Dear Clara,

A flat crystallisation front in the phase-field model below has a closed-form profile and speed. Here is the whole derivation, followed by numbers for a model of GeTe regrowing from a crystalline rim.

1. Premises and conventions

The order parameter p is 1 in the crystal and 0 in the amorphous phase. Temperature and composition are uniform and constant, so p is the sole field. The free energy is F = ∫ f dV with

f = (ε²/2)|∇p|² + f₀(p),
f₀(p) = W p²(1−p)² − g p²(3−2p),

where ε, W > 0. Since f₀(0) = 0 and f₀(1) = −g, the constant g is the free energy per volume released on crystallisation. The dynamics is relaxational with a constant mobility M > 0:

∂p/∂t = −M δF/δp.

The crystal lies on the left, the amorphous phase on the right, and the medium is unbounded. A front is a solution p = P(z), z = x − vt, with P → 1 as z → −∞, P → 0 as z → +∞ and P′ < 0 between. Positive v therefore means that the crystal grows. Finally, I take |g| < W/3.

To see what this last premise does, differentiate f₀. The barrier term gives 2Wp(1−p)(1−2p) and the driving term gives −6gp(1−p), so

f₀′(p) = 2p(1−p)[W(1−2p) − 3g].

A second differentiation gives f₀″(0) = 2W − 6g and f₀″(1) = 2W + 6g. Both are positive precisely when |g| < W/3. Each phase is then a local minimum of f₀.

2. The equation for the front

Vary p by a function that vanishes at the boundary and integrate the gradient term by parts. This gives δF/δp = f₀′(p) − ε²∇²p, hence

∂p/∂t = M[ε²∇²p − f₀′(p)].

For the front, ∂p/∂t = −vP′ and ∇²p = P″. With the abbreviation c = v/(Mε²), the equation becomes

P″ + cP′ − f₀′(P)/ε² = 0.   (A)

Because P falls strictly, its steepness can be written as a function of p itself: q(p) = −P′ > 0 for 0 < p < 1, with q = 0 at both ends. The chain rule gives P″ = −(dq/dp)P′ = q dq/dp, so (A) turns into a first-order equation:

q dq/dp = cq + f₀′(p)/ε².   (B)

3. Solving it

The function q must vanish at p = 0 and p = 1, so try q = kp(1−p) with k > 0. Then q dq/dp = k²p(1−p)(1−2p). Insert this in (B) and divide by p(1−p):

k²(1−2p) = ck + (2W/ε²)(1−2p) − 6g/ε².

This must hold for every p between 0 and 1. The coefficient of (1−2p) and the constant part must therefore match separately:

k² = 2W/ε²,   ck = 6g/ε².

Define δ = 1/k. The first condition gives δ = ε/√(2W). The second gives c = 6gδ/ε², and v = Mε²c becomes

v = 6Mδg.

For the profile, separate the variables in P′ = −P(1−P)/δ and put z = 0 where P = 1/2. Integration gives ln[P/(1−P)] = −z/δ, or

P = 1/(1 + exp(z/δ)) = [1 − tanh((x−vt)/(2δ))]/2.

The driving force sets the speed and leaves the shape of the profile unchanged.

4. Why no other speed is possible

A successful trial function does not by itself exclude other fronts. The premise |g| < W/3 does.

Write a₀ = f₀″(0)/ε² and a₁ = f₀″(1)/ε², both positive. Near P = 0, equation (A) linearises to P″ + cP′ − a₀P = 0. Its decaying solution is exp(−λz), with

λ = [c + √(c² + 4a₀)]/2,

so q ≈ λp there. Near P = 1, the difference u = 1 − P obeys u″ + cu′ − a₁u = 0. The solution that vanishes as z → −∞ is exp(μz), with

μ = [−c + √(c² + 4a₁)]/2,

so q ≈ μ(1−p) there. Differentiation gives dλ/dc = λ/√(c² + 4a₀) > 0 and dμ/dc = −μ/√(c² + 4a₁) < 0.

Suppose two fronts existed with c₁ > c₂ and steepnesses q₁ and q₂. Near p = 0 the larger λ makes q₁ > q₂; near p = 1 the smaller μ makes q₁ < q₂. Going up from p = 0, the difference q₁ − q₂ must have a first zero, and its slope there cannot be positive. But (B), divided by q, reads dq/dp = c + f₀′/(ε²q). Where q₁ = q₂, the last terms are equal, and the slope of q₁ − q₂ is c₁ − c₂ > 0. This is a contradiction, so the speed is unique.

The profile is unique as well, up to a shift. For the given c, the point (P, P′) = (0, 0) is a saddle of (A), and a single trajectory enters it from the side P > 0. Two fronts must both follow that trajectory.

5. Interface energy, and a second route to the speed

At g = 0 the two phases have equal free energy, and the interface energy σ is the integral of f across the front. From P′² = P²(1−P)²/δ² and 1/δ² = 2W/ε² it follows that

(ε²/2)P′² = WP²(1−P)².

The gradient and barrier parts are equal, so σ = ε²∫P′² dz. Changing the variable from z to P gives

∫P′² dz = (1/δ)∫₀¹ P(1−P) dP = 1/(6δ),

and therefore

σ = ε²/(6δ).

The same integral confirms the speed from an energy balance. Multiply (A) by P′ and integrate over z. The term P″P′ integrates to zero because P′ vanishes at both ends. What remains is

c∫P′² dz = [f₀(0) − f₀(1)]/ε² = g/ε².

Thus v = Mg/∫P′² dz = 6Mδg, as before: the free energy released by the advance equals the energy dissipated in the front.

Two relations help in choosing parameters. Solving the formulas for σ and δ gives ε² = 6σδ and W = 3σ/δ. The premise |g| < W/3 then reads |g| < σ/δ, and the speed obeys |v| < 6Mσ.

6. Numbers for regrowth from a rim

Picture an amorphous mark in a GeTe film with a straight crystalline rim, from which a flat front enters the mark. I treat this as a model film. Its parameters are assumed, so the results belong to the model and are not measured properties of GeTe:

interface energy σ = 0.1 J/m² (assumed)
profile length δ = 0.5 nm (assumed)
mobility M = 3 m³/(J s) (assumed)
driving force g = 10⁸ J/m³ (assumed)

The coefficients of the free energy follow:

ε² = 6σδ = 3.00 × 10⁻¹⁰ J/m
W = 3σ/δ = 6.00 × 10⁸ J/m³

The limit W/3 is 2.00 × 10⁸ J/m³. The assumed g lies below it, so the premise is met. The speed is

v = 6Mδg = 0.900 m/s,

below the bound 6Mσ = 1.80 m/s. Since P = 9/10 at z = −δ ln 9 and P = 1/10 at z = +δ ln 9, the front is 2δ ln 9 = 2.20 nm wide between these two levels. Once it has its steady profile, it advances by 20 nm in

t = L/v = 22.2 ns.

At fixed M and δ, halving g halves the speed and doubles this time.

What does the driving force change in the front? The plot shows the steady profile P at t = 20 ns for g = 0, half the assumed g and the full assumed g, with δ = 0.5 nm and M = 3 m³/(J s) held fixed and the midpoint of each front at x = 0 when t = 0. A larger g carries the front farther into the mark, but all three profiles have the same shape.

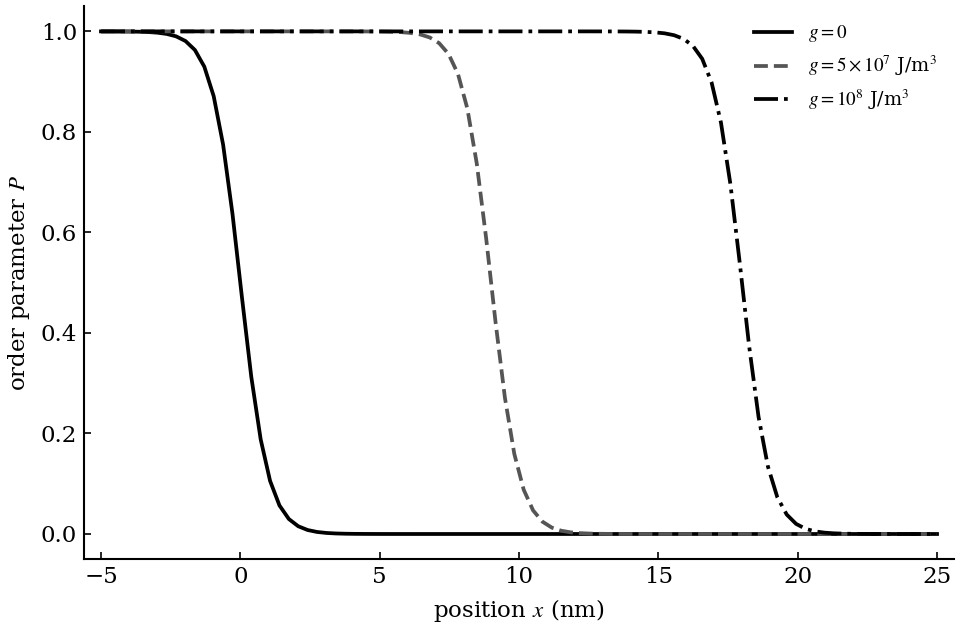

With best regards,
Martin